PROBLEM: RF GAIN OF A PHOTONIC LINK

A thin-film lithium niobate Mach-Zehnder modulator has a half-wave voltage Vπ = 1.5 V, the voltage that changes the phase difference between its arms by π. It is biased at quadrature. One of its outputs feeds a photodiode whose average photocurrent is I = 10 mA. The modulator input resistance is Ri = 50 Ω and the load resistance is Ro = 50 Ω.

Premises: the two arms contribute equal fields at the output, the phase follows the input voltage without delay, the photocurrent is proportional to received optical power, and all RF photocurrent flows through the load. Gain G means RF power in the load divided by RF power delivered to the modulator input.

(a) Find the small-signal gain, and the output power for an input of 0.01 mW.
(b) Find the gain when the received optical power is halved and all else is kept.

SOLUTION

Step 1. From voltage to photocurrent

Two equal fields with phase difference φ give the received power

P = Pmax (1 + cos φ)/2.

Quadrature means that φ = −π/2 at zero signal. A signal voltage v adds πv/Vπ, and cos(x − π/2) = sin x, so

i = I [1 + sin(πv/Vπ)].

For v = V cos ωt the sine term averages to zero, because it changes sign after half a period. I is therefore the average photocurrent with the signal on, too.

Pause and predict: what does the sine become for a small signal?

Step 2. Linearise

For πV/Vπ ≪ 1, sin x ≈ x, and the RF photocurrent is

i_RF = (πI/Vπ) v.

The factor in front is a transconductance:

πI/Vπ = π × 10 mA / 1.5 V = 20.9 mA/V.

Step 3. Compare powers

Pause and predict: will G contain this factor once or twice?

Twice, since power goes as amplitude squared. With peak amplitude V,

Pin = V²/(2Ri)
Pout = (πI/Vπ)² V² Ro/2.

Dividing cancels V²:

G = Pout/Pin = (πI/Vπ)² Ri Ro.

The units are (A/V)² Ω² = 1, as a power ratio needs.

Step 4. Answer (a)

G = (0.0209 A/V)² × 50 Ω × 50 Ω = 1.10

In decibels, 10 log₁₀ G = 0.40 dB. The load receives more RF power than the modulator input takes:

Pout = 1.10 × 0.01 mW = 0.0110 mW.

Was the signal small enough? The drive amplitude is V = √(2 Ri Pin) = 0.0316 V, so m = πV/Vπ = 0.0662. The full sine gives a fundamental current amplitude 2I J₁(m), where J₁ is the Bessel function, instead of I m. This lowers the gain at the signal frequency by 0.11 %.

The full-sine gain stays close to the small-signal value at low input power, then bends down and drops below 1, where the load receives less power at the signal frequency than the modulator input takes. Both gains are plotted against input power, with I = 10 mA, Vπ = 1.5 V, Ri = 50 Ω and Ro = 50 Ω held fixed.

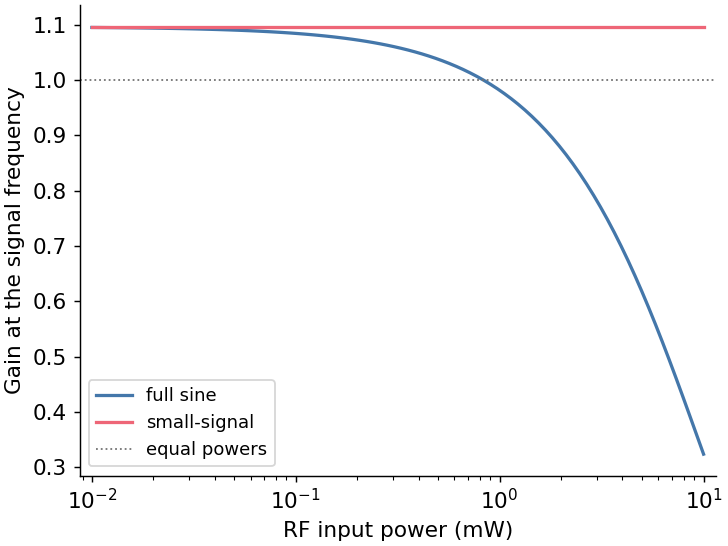

Step 5. Answer (b)

Pause and predict: does half the light mean half the gain?

The photocurrent is proportional to received optical power, so I falls to 5 mA. G contains I², so it falls to one quarter:

G = 0.274, or −5.62 dB.

Halving the optical power thus costs 6.02 dB of RF gain.

RESULT

G = (πI/Vπ)² Ri Ro
(a) G = 1.10 (0.40 dB), Pout = 0.0110 mW
(b) G = 0.274 (−5.62 dB)